SOLUTION KEY: Acoustic metering of partly dimerised trimethylaluminium

QUESTION

A carrier gas (index 0) brings strongly diluted trimethylaluminium to an acoustic cell. The dimer Al₂(CH₃)₆ has been dissociating slowly on the way. At the cell the mole fraction of monomer is x₁ and that of dimer is x₂. Both stay frozen during a period of the sound.

(a) Derive the relative change of the sound speed from the sound-speed formula of the mixture, and show what the signal counts in a light carrier.
(b) Derive the same result from the balance equations of a wave, without a sound-speed formula for the mixture.
(c) State what each derivation assumes.
(d) Evaluate the signal for a hydrogen and a nitrogen carrier.

CONVENTIONS

M₀ is the molar mass of the carrier and M that of the monomer, so the dimer has 2M.
C₀, C₁ and C₂ are molar heat capacities at constant pressure of carrier, monomer and dimer.
γ₀ = C₀/(C₀ − R) is the heat capacity ratio of the carrier, hence γ₀ − 1 = R/(C₀ − R).
x_M = x₁ + 2x₂ counts aluminium atoms per molecule of gas.
x_v = x₁ + x₂ counts alkyl molecules per molecule of gas.
δc = c − c₀ is the sound speed of the mixture minus that of the pure carrier at the same temperature T and pressure p.
The signal is S = −2δc/c₀. It is positive when the alkyl slows the sound.

RESULT TO BE SHOWN

To first order in x₁ and x₂,

S = x_M M/M₀ − x_v + (γ₀ − 1)[(x₁C₁ + x₂C₂)/C₀ − x_v].   (1)

(a) FIRST DERIVATION: THE SOUND-SPEED FORMULA

Step 1. Sound speed of a frozen mixture.
Small-amplitude sound in an inviscid fluid without heat conduction obeys the Newton–Laplace law c² = (∂p/∂ρ) at constant entropy. Here the derivative is also taken at constant composition.

Let the mixture have mean molar mass M̄ and mean molar heat capacity C̄. One mole of ideal gas has the volume RT/p. Without heat exchange its enthalpy changes by volume times dp:

C̄ dT = (RT/p) dp, so dT/T = (R/C̄) dp/p.

The ideal-gas law ρ = pM̄/(RT) then gives

dρ/ρ = dp/p − dT/T = (1 − R/C̄) dp/p.

With p/ρ = RT/M̄ it follows that

c² = [C̄/(C̄ − R)] RT/M̄.   (2)

Step 2. Mean values.
The carrier has the mole fraction 1 − x_v. Therefore

M̄ = M₀(1 − x_v) + Mx₁ + 2Mx₂ = M₀(1 − x_v) + Mx_M,
C̄ = C₀(1 − x_v) + C₁x₁ + C₂x₂.

The changes relative to the pure carrier are

δM̄/M₀ = x_M M/M₀ − x_v,
δC̄/C₀ = (x₁C₁ + x₂C₂)/C₀ − x_v.

Step 3. Logarithmic derivative.
From (2), ln c² = ln C̄ − ln(C̄ − R) − ln M̄ + ln(RT). At fixed T, to first order,

2δc/c₀ = δC̄ [1/C₀ − 1/(C₀ − R)] − δM̄/M₀.

The bracket equals −R/[C₀(C₀ − R)] = −(γ₀ − 1)/C₀. Hence

S = δM̄/M₀ + (γ₀ − 1) δC̄/C₀.   (3)

Inserting the changes of Step 2 gives (1).

Step 4. Heat capacities at constant volume.
An ideal gas has Cᵢ = Kᵢ + R, where Kᵢ is the molar heat capacity at constant volume. Then Cᵢ − C₀ = Kᵢ − K₀ and C₀ = γ₀K₀. The last term of (1) becomes

[(γ₀ − 1)/γ₀] [(x₁K₁ + x₂K₂)/K₀ − x_v].

The prefactor γ₀ − 1 therefore belongs to heat capacities at constant pressure.

Step 5. What the signal counts.
Equation (1) is linear, S = a₁x₁ + a₂x₂, with

a₁ = M/M₀ − 1 + (γ₀ − 1)(C₁/C₀ − 1),
a₂ = 2M/M₀ − 1 + (γ₀ − 1)(C₂/C₀ − 1).

Substituting x₁ = x_M − 2x₂ gives

S = a₁x_M + b x₂, with b = a₂ − 2a₁ = γ₀ + (γ₀ − 1)(C₂ − 2C₁)/C₀.   (4)

The molar masses have cancelled from b. Let M/M₀ grow without bound at fixed C₀, C₁ and C₂. Then a₁ grows without bound while b stays fixed, so

S/(a₁x_M) = 1 + (b/a₁)(x₂/x_M) → 1.

In this limit the signal is proportional to the number of aluminium atoms. Divided by the number of molecules instead, S/(a₁x_v) tends to (x₁ + 2x₂)/(x₁ + x₂), which depends on how far the dissociation has gone.

Since x₂/x_M lies between 0 and 1/2, the relative departure from a pure atom count is at most |b|/(2a₁) for a₁ > 0.

(b) SECOND DERIVATION: PERTURBATION OF A TRAVELLING WAVE

Step 1. Balance equations.
Let u be the gas velocity along z, P the change of pressure and θ the change of temperature in the wave. The undisturbed gas has the molar density n = p/(RT) and the mass density ρ = nM̄. The linear balances are as follows.

Momentum: ρ ∂u/∂t = −∂P/∂z.

Number of molecules: with frozen association no molecules are created, so the change n′ of molar density obeys ∂n′/∂t = −n ∂u/∂z. The linearised gas law is P/p = n′/n + θ/T. Together they give

(1/p) ∂P/∂t − (1/T) ∂θ/∂t = −∂u/∂z.

Energy: with frozen association and no heat conduction, nC̄ ∂θ/∂t = ∂P/∂t. Division by T gives

−(1/T) ∂P/∂t + (nC̄/T) ∂θ/∂t = 0.

Step 2. Eigenvalue problem.
In a wave travelling with speed c all three quantities depend on z − ct, so ∂/∂t = −c ∂/∂z. After integration, with no constant offset,

P = cρu,
u = c(P/p − θ/T),
0 = c(−P/T + nC̄θ/T).   (5)

For the column v = (u, P, θ) this reads Jv = cAv. The rows of the two symmetric matrices are

J: (0, 1, 0), (1, 0, 0), (0, 0, 0);
A: (ρ, 0, 0), (0, 1/p, −1/T), (0, −1/T, nC̄/T).

Step 3. First-order change of the speed.
The alkyl changes A by δA, and J stays the same. To first order,

J δv = δc Av + c δA v + c A δv.

Multiply from the left by the row vᵀ. Because J and A are symmetric, vᵀJ δv = c vᵀA δv, and these two terms cancel. What remains is

δc/c = −(vᵀδA v)/(vᵀA v).   (6)

Step 4. The wave in the pure carrier.
The third line of (5) gives θ = P/(nC₀). Since 1/(nT) = R/p, the second line becomes u = (c₀P/p)(1 − R/C₀). With P = ρ₀c₀u from the first line,

ρ₀c₀² = pC₀/(C₀ − R).   (7)

Step 5. The two quadratic forms.
From Jv = c₀Av the denominator of (6) is

vᵀAv = vᵀJv/c₀ = 2uP/c₀ = 2ρ₀u².

At fixed p and T the molar density n is fixed as well. The alkyl therefore changes two entries of A, namely ρ and nC̄/T:

vᵀδA v = δρ u² + n δC̄ θ²/T.

Inserting both into (6) gives

S = δρ/ρ₀ + n δC̄ θ²/(Tρ₀u²).

With θ = ρ₀c₀u/(nC₀) the second term equals (δC̄/C₀) ρ₀c₀²/(nC₀T). By (7) and 1/(nT) = R/p,

ρ₀c₀²/(nC₀T) = R/(C₀ − R) = γ₀ − 1.

Step 6. Exchange of molecules.
At fixed n each alkyl molecule takes the place of one carrier molecule. Hence

δρ/ρ₀ = [x₁(M − M₀) + x₂(2M − M₀)]/M₀ = x_M M/M₀ − x_v,
δC̄/C₀ = [x₁(C₁ − C₀) + x₂(C₂ − C₀)]/C₀ = (x₁C₁ + x₂C₂)/C₀ − x_v.

This is (1) again.

Step 7. Effect of further dissociation.
Let a further small amount ξ of dimer, per molecule of gas, dissociate before the gas reaches the cell. To first order x₂ falls by ξ, x₁ rises by 2ξ, and the carrier fraction falls by ξ. The count x_M is unchanged. The aluminium content keeps its mass, so δρ/ρ₀ changes by −ξ, the share of the displaced carrier. The term δC̄/C₀ changes by ξ(2C₁ − C₂ − C₀)/C₀. The signal changes by

ΔS = −ξ[1 + (γ₀ − 1)(1 + (C₂ − 2C₁)/C₀)] = −bξ,

with the b of (4). The mass of the alkyl does not enter this drift, whereas it does enter the signal a₁x_M. This confirms the atom count in a light carrier by the second route.

(c) WHAT EACH DERIVATION ASSUMES

Both derivations assume:
– an ideal gas mixture, uniform in composition and compared with the carrier at equal T and p;
– x₁ and x₂ small enough for first order, with M/M₀ and the ratios Cᵢ/C₀ held fixed;
– association frozen during the sound period;
– internal motions of the molecules that follow the sound fully, so that C₀, C₁ and C₂ are equilibrium heat capacities at fixed composition;
– small amplitude, no viscosity and no heat conduction.

The first derivation takes the Newton–Laplace law as its starting point. Frozen association enters as constant composition in the derivative (∂p/∂ρ). Dilution enters in Step 3, so equation (2) holds for any x₁ and x₂ within the other premises.

The second derivation takes the linear balances of momentum, molecules and energy for a plane travelling wave. Frozen association enters twice: no source in the number balance and no heat of reaction in the energy balance. Dilution enters in Step 3 through first-order perturbation. That step needs a simple eigenvalue. The carrier problem has the three distinct eigenvalues c₀, 0 and −c₀, and A is positive definite because C₀ > R, so the condition is met.

(d) NUMERICAL EVALUATION

Given: x₁ = 7 × 10⁻⁵, x₂ = 1.5 × 10⁻⁵, T = 300 K. The molecular masses are 72.09 amu for the monomer, 2.016 amu for H₂ and 28.01 amu for N₂.

Assumed model heat capacities: C₀ = 3.5 R for either carrier, C₁ = 15 R and C₂ = 32 R. The numbers below are results of this model.

Counts: x_M = 1.00 × 10⁻⁴ and x_v = 8.50 × 10⁻⁵.
Heat capacity ratio: γ₀ = 1.40.
Coefficient of the dimer term, equal for both carriers: b = 1.63.

Hydrogen carrier:
a₁ = 36.1
S = 0.00363
c₀ = 1320 m/s
δc = −2.39 m/s from (1)
δc = −2.38 m/s from (2) without linearisation
largest departure from an atom count, b/(2a₁) = 2.26 %

Nitrogen carrier:
a₁ = 2.89
S = 3.13 × 10⁻⁴
largest departure from an atom count, b/(2a₁) = 28.2 %

A meter scaled with the monomer coefficient displays S/a₁. It shows 1.007 × 10⁻⁴ in hydrogen and 1.085 × 10⁻⁴ in nitrogen. In hydrogen the display lies more than ten times closer to x_M than to x_v. In nitrogen it lies farther from x_M than in hydrogen.

The hydrogen line stays close to the atom count over the whole range, whereas the nitrogen line climbs to 1.28 when all aluminium is bound in dimers. Plotted is the display S/a₁ from (1), divided by x_M, against the share 2x₂/x_M of aluminium atoms in dimers, with C₀ = 3.5 R, C₁ = 15 R and C₂ = 32 R held fixed. For comparison, the molecule count x_v/x_M falls to 1/2.

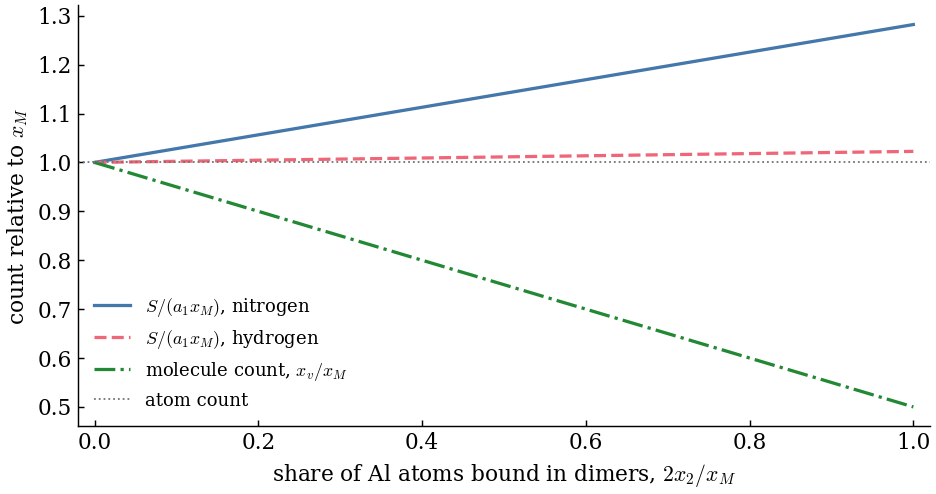

FINAL ANSWER

S = −2δc/c₀ = x_M M/M₀ − x_v + (γ₀ − 1)[(x₁C₁ + x₂C₂)/C₀ − x_v], with heat capacities at constant pressure. For M/M₀ → ∞ at fixed heat capacities, S/(a₁x_M) → 1: each dimer counts as two aluminium atoms.